Bloch gain and the single relaxation time

A semiclassical electron in one miniband, biased so that it performs damped Bloch oscillations, can amplify an alternating field. The Ktitorov-Simin-Sindalovskii (KSS) conductivity describes this. In its one-time form it assumes that velocity and energy relax at the same rate. This page shows where that assumption enters, derives the first correction when elastic backscattering is added, and evaluates it for a model InAs/AlSb short superlattice stack.

1. Model and conventions

The miniband is ε(k) = ε_c − (Δ/2) cos kd, with full width Δ > 0 and period d. The velocity is v = v_m sin kd, with v_m = Δd/2ħ. Field and density are uniform along the stack, and the contacts do not enter.

The electron charge is −e with e > 0. The field F and the current density j are both counted positive along −z. Then the force along +z is eF, the current is j = en⟨v⟩ with n the electron density, and a positive conductivity means loss. Alternating quantities vary as exp(−iωt).

The distribution f(k) is normalised to one over the Brillouin zone and obeys

  ∂f/∂t + (eF/ħ) ∂f/∂k = −[f(k) − f₀(k)]/τ − [f(k) − f(−k)]/(2τ_el).

The first collision term drives f towards the equilibrium distribution f₀, which is even in k and falls with energy. The second describes elastic scattering from k to −k at fixed transverse momentum. The one-time model has τ_el → ∞.

Define S = ⟨sin kd⟩, C = ⟨cos kd⟩ and Ω = eFd/ħ. Multiply the equation by sin kd or cos kd and integrate over the zone. Integration by parts leaves no boundary term, because f is periodic:

  dS/dt = ΩC − (1 + δ)S/τ
  dC/dt = −ΩS − (C − C₀)/τ
  δ = τ/τ_el.

Here C₀ > 0 is the equilibrium value of C. Elastic backscattering damps S, which is odd in k, and leaves C alone. Since the mean miniband energy is ε_c − (Δ/2)C, the energy relaxes at the rate 1/τ and the velocity at the rate (1 + δ)/τ.

2. The one-time result

Set δ = 0 and combine the moments into Z = C + iS. The two equations become one:

  dZ/dt = (iΩ − 1/τ)Z + C₀/τ.

Its solution is an average over the time s since the last collision:

  S(t) = C₀ ∫₀^∞ (ds/τ) exp(−s/τ) sin[∫ Ω(t′) dt′], with t′ running from t − s to t.

Let the field be a constant part plus a small alternating part. The constant part gives the Bloch frequency ω_B. With B = ω_Bτ, w = ωτ and x = s/τ, the linear response is

  σ/σ₀ = ∫₀^∞ dx exp(−x) cos(Bx) [exp(iwx) − 1]/(iw).

The prefactor σ₀ = e²nd²ΔC₀τ/(2ħ²) is the weak-field static conductivity at δ = 0. Writing a = 1 − iw, the integral is

  [a/(a² + B²) − 1/(1 + B²)]/(iw),

and since 1 − a = iw, this simplifies to the KSS formula

  σ_KSS = σ₀ (1 − B² − iw) / {(1 + B²)[B² + (1 − iw)²]}.

The real part becomes compact with p = B² − 1 − w²:

  Re σ_KSS = −σ₀ p/(p² + 4B²).

Four consequences follow.

• There is gain, Re σ < 0, when p > 0, that is for ω² < ω_B² − 1/τ². This requires B > 1.
• As a function of p the curve is dispersive. It crosses zero at p = 0 and has extrema of size σ₀/(4B) at p = ±2B.
• The gain maximum lies at w_p² = B² − 2B − 1 if B > 1 + √2. For 1 < B ≤ 1 + √2 the gain is largest at ω = 0.
• At ω = ω_B itself p = −1, so the response there is a loss.

The static state has C = C₀/(1 + B²) > 0. The mean miniband energy therefore stays below the centre of the miniband, and the gain needs no inversion in this sense.

3. Where the assumption enters

It enters at the step from two moments to one variable Z. With elastic backscattering the equation for Z gains the term

  −iS/τ_el = −(Z − Z*)/(2τ_el).

This term couples Z to its complex conjugate. The one-variable equation no longer closes, and the history integral of section 2 no longer solves it. The two real moment equations still close, so the correction can be found from them.

4. Dropping the assumption

The static solution for any δ is

  S = C₀B/(1 + δ + B²), C = C₀(1 + δ)/(1 + δ + B²).

Add a small alternating part b to B, and let s₁ and c₁ be the responses of S and C. To first order in b,

  (1 + δ − iw)s₁ − Bc₁ = bC
  Bs₁ + (1 − iw)c₁ = −bS.

Eliminating c₁ gives the two-rate conductivity σ = σ₀s₁/(bC₀):

  σ = σ₀ [(1 + δ)a − B²] / {(1 + δ + B²)[B² + a(a + δ)]}.

At δ = 0 it returns the KSS formula. Its real part is

  Re σ = σ₀ M / {(1 + δ + B²)[(1 + δ + B² − w²)² + w²(2 + δ)²]}
  M = (1 + δ)² − B⁴ + w²[(1 + δ)² + B²].

The sign of Re σ is the sign of M. Since M grows with w², gain at any frequency requires M < 0 at w = 0, which means B² > 1 + δ. When this holds, the gain band ends at

  w₀² = [B⁴ − (1 + δ)²]/[B² + (1 + δ)²].

5. The first correction

Expand to first order in δ, with τ, B and σ₀ held fixed. The complex conductivity becomes

  σ ≈ σ_KSS {1 + δ[a/(a − B²) − 1/(1 + B²) − a/(a² + B²)]}.

The three terms come from the numerator, the static prefactor and the resonant denominator, in that order. For the real part the correction is

  δRe σ = δσ₀ (2B² − p)/(p² + 4B²) × [1/(1 + B²) + 2p/(p² + 4B²)].

Inside the one-time gain band p lies between 0 and B² − 1, so every factor is positive. To first order, elastic backscattering reduces the gain at every frequency in that band.

Band edge. Expanding w₀² gives

  w₀² ≈ B² − 1 − 2δB²/(1 + B²),

so the edge frequency falls by the fraction δB²/(B⁴ − 1).

Gain maximum. For B > 1 + √2 the curve is flat at w_p. A shift of the maximum therefore changes its height only at second order, and it is enough to insert p = 2B in the correction. Relative to the one-time height σ₀/(4B), the maximum drops by the fraction ηδ, where

  η = (B − 1)(B + 1)²/[2B(1 + B²)] = 1/2 + w_p²/[2B(1 + B²)].

Thus η exceeds 1/2 whenever the maximum lies at a finite frequency, and η tends to 1/2 as B → ∞.

6. Size in the model InAs/AlSb stack

Take a static field of 10000 V/cm. The remaining inputs are assumed parameters of the model stack: a period of 8 nm, an energy relaxation time τ = 0.3 ps and an elastic backscattering time τ_el = 1.5 ps. Density, temperature and miniband width enter through σ₀ alone, so they drop out of all relative changes.

These inputs give a Bloch energy ħω_B = 8.00 meV, B = 3.65 and δ = 0.20. B is above 1 + √2, so the gain maximum lies at a finite frequency.

Re σ/σ₀ at three photon energies of the one-time curve:

Static limit, ħω = 0
  one-time value: −0.0602
  first correction: +0.00266
  full two-rate value: −0.0576

Gain maximum, ħω = 4.91 meV
  one-time value: −0.0686
  first correction: +0.00751
  full two-rate value: −0.0613

Band edge, ħω = 7.69 meV
  one-time value: 0
  first correction: +0.00700
  full two-rate value: 0.00627

For the maximum, η = 0.548, so the first correction lowers the peak gain by 11.0 %. The band edge moves down by 1.51 %. The peak height is thus more than five times as sensitive as the edge, in relative terms.

Elastic backscattering makes the gain minimum of Re σ/σ₀ visibly shallower but hardly moves the zero crossing, and the first correction stays close to the full two-rate result. The curves show Re σ/σ₀ against photon energy at fixed B = 3.65, with δ = 0.20 for the two that include backscattering; negative values mean gain.

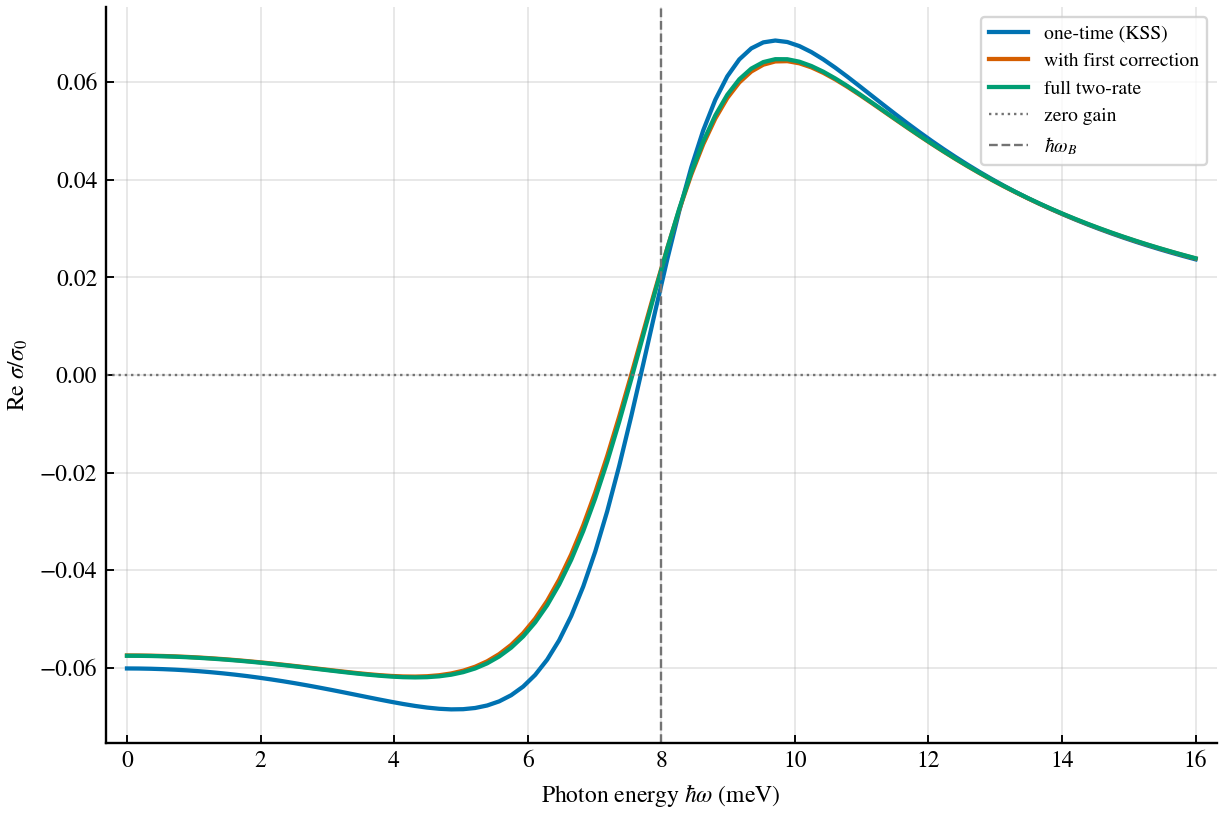

Minimising the full two-rate expression over frequency checks the expansion. The peak gain is then lower than the one-time peak by 9.57 %, so the first-order estimate overstates the drop. The maximum itself moves down to 4.32 meV.

At this B, the condition B² > 1 + δ allows gain until the elastic rate reaches 12.3 times the energy relaxation rate.

7. State what is held fixed

The numbers above compare two stacks with the same τ, B and σ₀. The weak-field static conductivity of the stack with elastic scattering is lower: σ_dc = σ₀/(1 + δ).

If the peak gain is divided by this σ_dc instead, its first-order relative change is +(1 − η)δ. This is positive, because

  2B(1 + B²)(1 − η) = B²(B − 1) + 3B + 1 > 0 for B > 1.

In the model stack the ratio rises by 9.04 % to first order. Elastic backscattering lowers the peak gain, but it lowers the weak-field conductivity by a larger fraction. A one-time fit that takes σ₀ from the weak-field conductivity and τ from the energy relaxation therefore underestimates the peak gain of this model at first order in δ. A calculation that takes both σ₀ and τ from the stack without elastic scattering overestimates it.